Dear colleague,

The shear modulus $c_{66}$ of the vortex lattice vanishes as $(B_{c2}-B)^2$ at the upper critical field, with a coefficient fixed by the Ginzburg–Landau parameter and two lattice sums. I derive this for you below, turn it into a flux-shear law for the critical current, and evaluate both for a model of Nb₃Sn at 0.9 $B_{c2}$.

## Premises and conventions

I use SI units, hold the temperature fixed and make three assumptions.

1. The superconductor is infinite, homogeneous and isotropic. It obeys Ginzburg–Landau theory with coherence length $\xi$, penetration depth $\lambda$ and $\kappa=\lambda/\xi>1/\sqrt2$.
2. The vortices are straight, parallel to $z$ and unpinned. They form a Bravais lattice with one flux quantum $\Phi_0=\pi\hbar/e$ per cell.
3. The mean induction $B$ lies just below $B_{c2}$. With $b=B/B_{c2}$ and $\epsilon=1-b$, I work to leading order in $\epsilon$ at fixed $\kappa$.

To shear the lattice, displace each vortex by $u_x=\gamma y$ and let the order parameter and the local field relax in the strained cell. The cell keeps its area, so $B$ is unchanged and the potential to use is the Helmholtz free energy density $f$. The modulus is defined by

$$f(\gamma)-f(0)=\tfrac12c_{66}\gamma^2+\dots \tag{1}$$

Here $\gamma$ is the engineering shear strain, twice the off-diagonal element of the strain tensor.

Let the order parameter $\psi$ have modulus 1 in the field-free superconductor, and let $\langle\dots\rangle$ denote the average over a cell. Measured from the normal state in zero field,

$$f=\frac{B_c^2}{\mu_0}\left\langle-|\psi|^2+\tfrac12|\psi|^4+\xi^2\left|\left(\nabla-\frac{2\pi i}{\Phi_0}\mathbf A\right)\psi\right|^2\right\rangle+\frac{\langle(\nabla\times\mathbf A)^2\rangle}{2\mu_0},$$

where $B_c$ is the thermodynamic critical field and $B_{c2}=\Phi_0/(2\pi\xi^2)=\sqrt2\,\kappa B_c$. The opposite sign convention for the charge amounts to conjugating $\psi$.

Now measure lengths in $\xi$, the vector potential in $B_{c2}\xi$ and fields in $B_{c2}$. Call the reduced potential $\mathbf a$ and the reduced local field $h=\partial_xa_y-\partial_ya_x$, so that $\langle h\rangle=b$ and the flux quantum is $2\pi$. With $\mathbf D=\nabla-i\mathbf a$, $\omega=|\psi|^2$ and $f=FB_{c2}^2/(2\mu_0)$,

$$F=\frac1{\kappa^2}\left\langle|\mathbf D\psi|^2-\omega+\tfrac12\omega^2\right\rangle+\langle h^2\rangle. \tag{2}$$

## The free energy for any cell shape

The first step is to rewrite the gradient term. Define $D_+=D_x+iD_y$ and the reduced supercurrent $\mathbf j=\mathrm{Im}(\psi^*\mathbf D\psi)$. Multiplying out gives

$$|D_+\psi|^2=|\mathbf D\psi|^2-2\,\mathrm{Im}\left[(D_x\psi)^*D_y\psi\right].$$

The commutator $[D_x,D_y]=-ih$ gives

$$\partial_xj_y-\partial_yj_x=2\,\mathrm{Im}\left[(D_x\psi)^*D_y\psi\right]-h\omega.$$

Adding the two relations removes the imaginary part:

$$|\mathbf D\psi|^2=|D_+\psi|^2+h\omega+\partial_xj_y-\partial_yj_x. \tag{3}$$

The current is gauge invariant and has the period of the lattice, so its curl averages to zero.

Next split the field as $h=b+h_1$ with $\langle h_1\rangle=0$, and define

$$\bar\omega=\langle\omega\rangle,\qquad\delta\omega=\omega-\bar\omega,\qquad\beta=\frac{\langle\omega^2\rangle}{\bar\omega^2}.$$

The ratio $\beta$ is the Abrikosov parameter. Since $\langle\delta\omega^2\rangle=(\beta-1)\bar\omega^2$, it is at least 1. When you insert (3) into (2), the terms containing $h_1$ are $\langle h_1^2+h_1\delta\omega/\kappa^2\rangle$. Completing their square leaves $-(\beta-1)\bar\omega^2/(4\kappa^4)$, which combines with the quartic term $\beta\bar\omega^2/(2\kappa^2)$. The result is

$$F=b^2+\frac{\langle|D_+\psi|^2\rangle}{\kappa^2}+\left\langle\left(h_1+\frac{\delta\omega}{2\kappa^2}\right)^2\right\rangle-\frac{\epsilon\bar\omega}{\kappa^2}+\frac{Q\bar\omega^2}{4\kappa^4}, \tag{4}$$

with

$$Q=1+(2\kappa^2-1)\beta.$$

Premise 1 makes $Q$ positive.

Premise 3 enters now. Write $\mathbf a=\mathbf a_0+\mathbf a_1$, where $\mathbf a_0=(-by,0)$ describes the uniform field and $\mathbf a_1$ is periodic, has zero mean and divergence, and has curl $h_1$. In the uniform field, $-\mathbf D^2$ has the Landau levels $(2l+1)b$ with $l=0,1,2,\dots$ The operator $D_+^\dagger D_+=-\mathbf D^2-b$ therefore has the eigenvalues $2lb$, and the part of (4) quadratic in $\psi$ is $(2lb-\epsilon)\bar\omega/\kappa^2$ in level $l$. The lowest level becomes unstable at $b=1$, which identifies $B_{c2}$ as the upper critical field. The higher levels keep a finite positive stiffness there.

Balancing the last two terms of (4) makes $\bar\omega$ of order $\epsilon$, so $\psi$ is of order $\epsilon^{1/2}$. The completed square then makes $h_1$ and $\mathbf a_1$ of order $\epsilon$. The higher levels are driven by terms cubic in $\psi$ and by products of $\mathbf a_1$ with $\psi$, both of order $\epsilon^{3/2}$. Against a finite stiffness they acquire amplitudes of order $\epsilon^{3/2}$ and change $F$ at order $\epsilon^3$. For the same reasons $D_+\psi$ is of order $\epsilon^{3/2}$, so the second term of (4) is of order $\epsilon^3$.

Through order $\epsilon^2$ we may thus drop that term and take $\psi$ to be a function $\psi_0$ of the lowest level. The field $h_1$ and the amplitude of $\psi_0$ remain free, and $\beta$ does not depend on either. Minimising over them gives

$$h_1=-\frac{\delta\omega}{2\kappa^2},\qquad\bar\omega=\frac{2\kappa^2\epsilon}{Q},\qquad F=b^2-\frac{\epsilon^2}{Q}. \tag{5}$$

In SI units, with a remainder of order $\epsilon^3$,

$$f=\frac{B^2}{2\mu_0}-\frac{(B_{c2}-B)^2}{2\mu_0\left[1+(2\kappa^2-1)\beta\right]}. \tag{6}$$

At this order the shape of the cell enters through the single number $\beta$. Because $2\kappa^2>1$, the free energy rises with $\beta$.

## The Abrikosov parameter as a lattice sum

Take the primitive vectors $(L,0)$ and $(s,d)$. You can read $L$ as the vortex spacing within a row, $d$ as the distance between rows and $s$ as the offset of one row against the next. One flux quantum per cell fixes the area $S=Ld=2\pi/b$.

A function of the lowest level satisfies $(\partial_x+iby+i\partial_y)\psi_0=0$, which is solved by $e^{ikx}e^{-b(y+k/b)^2/2}$ for any real $k$. A lattice state must reproduce itself under each primitive translation up to a gauge transformation. Translation by $(L,0)$ leaves $\mathbf a_0$ unchanged, so it can multiply $\psi_0$ by a constant phase, which I remove by shifting the origin along $y$. Then $k=-2\pi n/L$ with integer $n$, and

$$\psi_0=\sum_nC_n\,e^{-2\pi inx/L}\,e^{-b(y-nd)^2/2}.$$

Translation by $(s,d)$ changes $\mathbf a_0$ by $(-bd,0)$. Since $bd=2\pi/L$, it must multiply $\psi_0$ by $e^{-2\pi ix/L+i\chi}$ with a constant $\chi$. Comparing coefficients gives

$$C_{n+1}=C_n\,e^{2\pi i(n+1)s/L+i\chi}.$$

A shift of the origin along $x$ lets me choose $\chi=-\pi s/L$, and then $C_n=C_0e^{i\pi n^2s/L}$. The lattice thus determines $\psi_0$ up to its amplitude and a translation.

In the product $\psi_0\psi_0^*$, label the terms by $n$ and $n-p$ and put $t=n-p/2$. Collecting the two Gaussians gives

$$\omega=|C_0|^2\sum_pe^{-2\pi ipx/L}\,e^{-bp^2d^2/4}\sum_ne^{2\pi ipts/L}\,e^{-b(y-td)^2}.$$

The inner summand is a Gaussian in $t$ times a phase, so Poisson's summation formula applies. It turns the inner sum into

$$\sum_m(-1)^{mp}\int_{-\infty}^{\infty}e^{2\pi i(m+ps/L)t}\,e^{-b(y-td)^2}\,\mathrm dt=\frac1d\sqrt{\frac\pi b}\sum_m(-1)^{mp}\,e^{iK_yy-K_y^2/4b},$$

where $K_y=2\pi(m+ps/L)/d$. With $K_x=-2\pi p/L=-bpd$, the outer Gaussian equals $e^{-K_x^2/4b}$. The term $m=p=0$ is the mean value, so

$$\omega=\bar\omega\sum_{m,p}(-1)^{mp}\,e^{-K^2/4b}\,e^{i\mathbf K\cdot\mathbf r}. \tag{7}$$

The wave vectors are $\mathbf K=b\,\hat{\mathbf z}\times\mathbf R$, where $\mathbf R=(mL+ps,\,pd)$ runs over the vectors of the vortex lattice itself. Hence $K^2/(2b)=bR^2/2=\pi R^2/S$, and Parseval's theorem applied to (7) gives

$$\beta=\sum_{\mathbf R}e^{-q},\qquad q=\frac{\pi R^2}{S}. \tag{8}$$

The ratio $R^2/S$ is unchanged by a rotation or a uniform dilation, so $\beta$ is a function of the cell shape and does not depend on $B$.

## Shearing the triangular lattice

The shear carries a lattice vector $(X,Y)=R(\cos\theta,\sin\theta)$ into $(X+\gamma Y,\,Y)$ at fixed $S$. Its exponent in (8) becomes

$$q(\gamma)=\frac\pi S\left(R^2+2\gamma XY+\gamma^2Y^2\right)=q\left[1+\gamma\sin2\theta+\tfrac12\gamma^2(1-\cos2\theta)\right].$$

The Gaussian decay of the terms allows us to differentiate (8) term by term. With primes for derivatives with respect to $\gamma$ at $\gamma=0$,

$$\beta'=-\sum_{\mathbf R}q\sin2\theta\;e^{-q},$$

$$\beta''=\sum_{\mathbf R}\left[\tfrac12q^2(1-\cos4\theta)-q(1-\cos2\theta)\right]e^{-q}.$$

Now take the triangular lattice, $s=L/2$ and $d=\sqrt3L/2$, and mark its values with the subscript $A$. Its nonzero vectors fall into sets of six, of equal length and with angles that differ by $\pi/3$. Over each set, $e^{2i\theta}$ and $e^{4i\theta}$ sum to zero, because each runs twice through the three cube roots of unity times a common phase. All the angular terms drop out:

$$\beta_A'=0,\qquad\beta_A''=\sum_{\mathbf R}\left(\tfrac12q^2-q\right)e^{-q}. \tag{9}$$

The argument holds for any orientation of the lattice, so $\beta_A''$ is the same for every direction of shear in the plane.

For this lattice $q=2\pi N/\sqrt3$ with $N=m^2+mp+p^2$. Every nonzero vector has $q\ge2\pi/\sqrt3>2$ and contributes a positive term to $\beta_A''$. A small strain that preserves the area is a simple shear along some direction combined with a rotation. The triangular lattice is therefore a local minimum of (6) among Bravais lattices at fixed $B$.

The origin contributes 1 to $\beta_A$ and nothing to $\beta_A''$. The first four shells contribute as follows.

| $N$ | Vectors | $q$ | Share of $\beta_A$ | Share of $\beta_A''$ |
|---|---|---|---|---|
| 1 | 6 | 3.628 | 0.1595 | 0.4708 |
| 3 | 6 | 10.88 | 1.13 × 10⁻⁴ | 0.00545 |
| 4 | 6 | 14.51 | 2.99 × 10⁻⁶ | 2.72 × 10⁻⁴ |
| 7 | 12 | 25.39 | 1.12 × 10⁻¹⁰ | 3.34 × 10⁻⁸ |

The totals are $\beta_A$ = 1.1596 and $\beta_A''$ = 0.4765. Summing over all vectors with $|m|,|p|\le4$ gives the same values to the digits shown.

## The modulus

By the definition (1) and the chain rule,

$$c_{66}=\frac{\partial f}{\partial\beta}\,\beta_A''+\frac{\partial^2f}{\partial\beta^2}\,(\beta_A')^2.$$

The second term vanishes by (9). Differentiating (6) for the first term gives the result:

$$\boxed{c_{66}=\frac{(B_{c2}-B)^2}{2\mu_0}\,\frac{(2\kappa^2-1)\,\beta_A''}{\left[1+(2\kappa^2-1)\beta_A\right]^2}} \tag{10}$$

It holds under premises 1 to 3, with a remainder of relative order $\epsilon$ inherited from (6). The expression is positive for $\kappa>1/\sqrt2$ and tends to zero as $\kappa$ approaches that value, where (6) loses its dependence on the cell shape.

For $2\kappa^2\gg1$ the second fraction in (10) tends to $\beta_A''/(2\kappa^2\beta_A^2)$, so

$$c_{66}\simeq\frac{\beta_A''}{4\beta_A^2}\,\frac{(B_{c2}-B)^2}{\mu_0\kappa^2}. \tag{11}$$

The numerical coefficient is $\beta_A''/(4\beta_A^2)$ = 0.0886.

You can also express (10) through the reversible magnetisation $M$. The thermodynamic field is $H=\partial f/\partial B$, and (6) gives

$$\mu_0M=B-\mu_0H=-\frac{B_{c2}-B}{Q},$$

with $Q$ evaluated at $\beta_A$. Eliminating $B_{c2}-B$ from (10) leaves

$$c_{66}=\tfrac12(2\kappa^2-1)\,\beta_A''\,\mu_0M^2. \tag{12}$$

The slope of $\mu_0M$ against $B$ is $1/Q$, which fixes $\kappa$. A reversible magnetisation curve near $B_{c2}$ therefore supplies everything you need in (12).

The parameter $\kappa$ alone fixes the reduced modulus $\mu_0c_{66}/(B_{c2}-B)^2$ at leading order in $\epsilon$, and the figure shows this dependence for (10) and for its large-$\kappa$ form (11). The full expression rises from zero at $\kappa=1/\sqrt2$, peaks at $\kappa$ = 0.965, where $(2\kappa^2-1)\beta_A=1$, and then approaches the $\kappa^{-2}$ line of (11) from below. That line misses the maximum, but at $\kappa=3$ it is already only 4.3% too high.

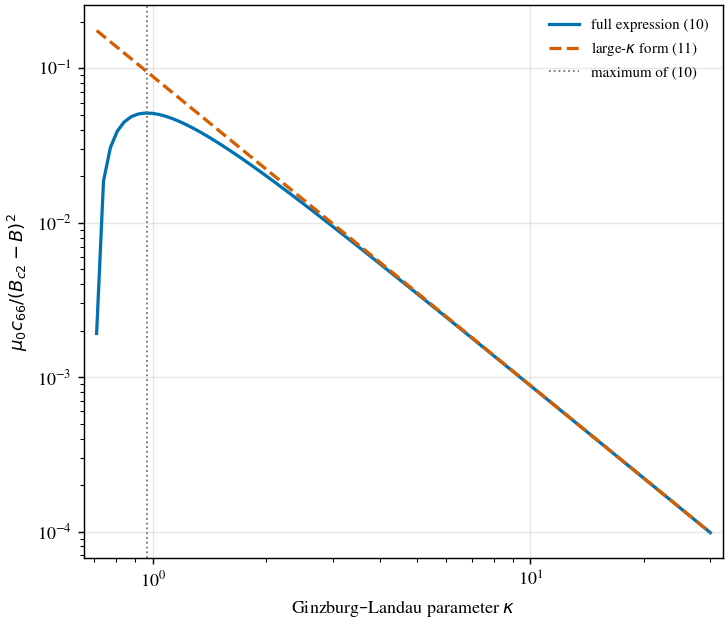

## Flux-shear scaling

A critical current requires a model of pinning, and I add one here, returning to SI lengths. A long channel $|y|<w/2$ of unpinned vortices runs along $x$ between walls of pinned vortices. The induction and a transport current density $J$ along $y$ are taken as uniform in it. The lattice in the channel responds as a linear elastic continuum with the modulus (10), and it slips when the strain at the walls reaches a field-independent value $\gamma_c$.

The Lorentz force density $JB$ points along $x$. The displacement $u_x(y)$ that it produces is a shear without compression, so force balance reads

$$c_{66}\frac{\mathrm d^2u_x}{\mathrm dy^2}+JB=0.$$

With $u_x=0$ at both walls, the solution is

$$u_x=\frac{JB}{2c_{66}}\left(\frac{w^2}4-y^2\right).$$

The strain is greatest at the walls, where its magnitude is $JBw/(2c_{66})$. Setting this equal to $\gamma_c$ gives the critical force density

$$J_cB=\frac{2\gamma_c\,c_{66}}{w}. \tag{13}$$

The last premise is that the channel spans a fixed number $n_w$ of row spacings. One flux quantum per triangular cell gives the vortex spacing and the row spacing

$$a_\triangle=\left(\frac{2\Phi_0}{\sqrt3\,B}\right)^{1/2},\qquad d_\triangle=\frac{\sqrt3}{2}\,a_\triangle.$$

With $w=n_wd_\triangle$, equations (10) and (13) combine to

$$J_cB=\frac{2\gamma_c}{n_w}\left(\frac{2B}{\sqrt3\,\Phi_0}\right)^{1/2}c_{66}\;\propto\;b^{1/2}(1-b)^2. \tag{14}$$

This is the flux-shear scaling law. If you plot $J_c^{1/2}B^{1/4}$ against $B$, it gives a straight line that reaches zero at $B_{c2}$. The factor $b^{1/2}$ departs from 1 at order $\epsilon$, the relative order of the remainder in (10). The derivation thus fixes the intercept of that plot and its slope at $B_{c2}$, and leaves its curvature undetermined.

## Numbers for a model of Nb₃Sn

To represent a Nb₃Sn conductor I take a model superconductor with the assumed values $B_{c2}$ = 25 T and $\kappa$ = 30. For its channels I assume $\gamma_c$ = 0.05 and $n_w$ = 10. The results below belong to this model and are evaluated at leading order in $\epsilon$.

At $b$ = 0.9 the induction is 22.5 T. The coherence length is 3.63 nm and the vortex spacing is 10.3 nm. That spacing is 19.5 times the compiled lattice constant of Nb₃Sn, 5.289 Å (Priinits 2024).

The denominator in (5) is $Q$ = 2087. It gives a mean squared order parameter $\bar\omega$ = 0.0862 and a reversible magnetisation of magnitude $\mu_0|M|$ = 1.20 mT. Equation (10) then gives

$c_{66}$ = **489.4 Pa**,

and the large-$\kappa$ form (11) gives 489.6 Pa. The compiled shear constant of the Nb₃Sn crystal at 300 K is $C_{44}$ = 39.6 GPa (Lu 1997), so the model's vortex lattice is softer in shear than the crystal by a factor of 8.1 × 10⁷.

The channel is 89.2 nm wide, and its walls slip at a stress $\gamma_cc_{66}$ of 24.5 Pa. By (13) the critical force density is 5.49 × 10⁸ N/m³, which at this field corresponds to a critical current density $J_c$ = 2440 A/cm².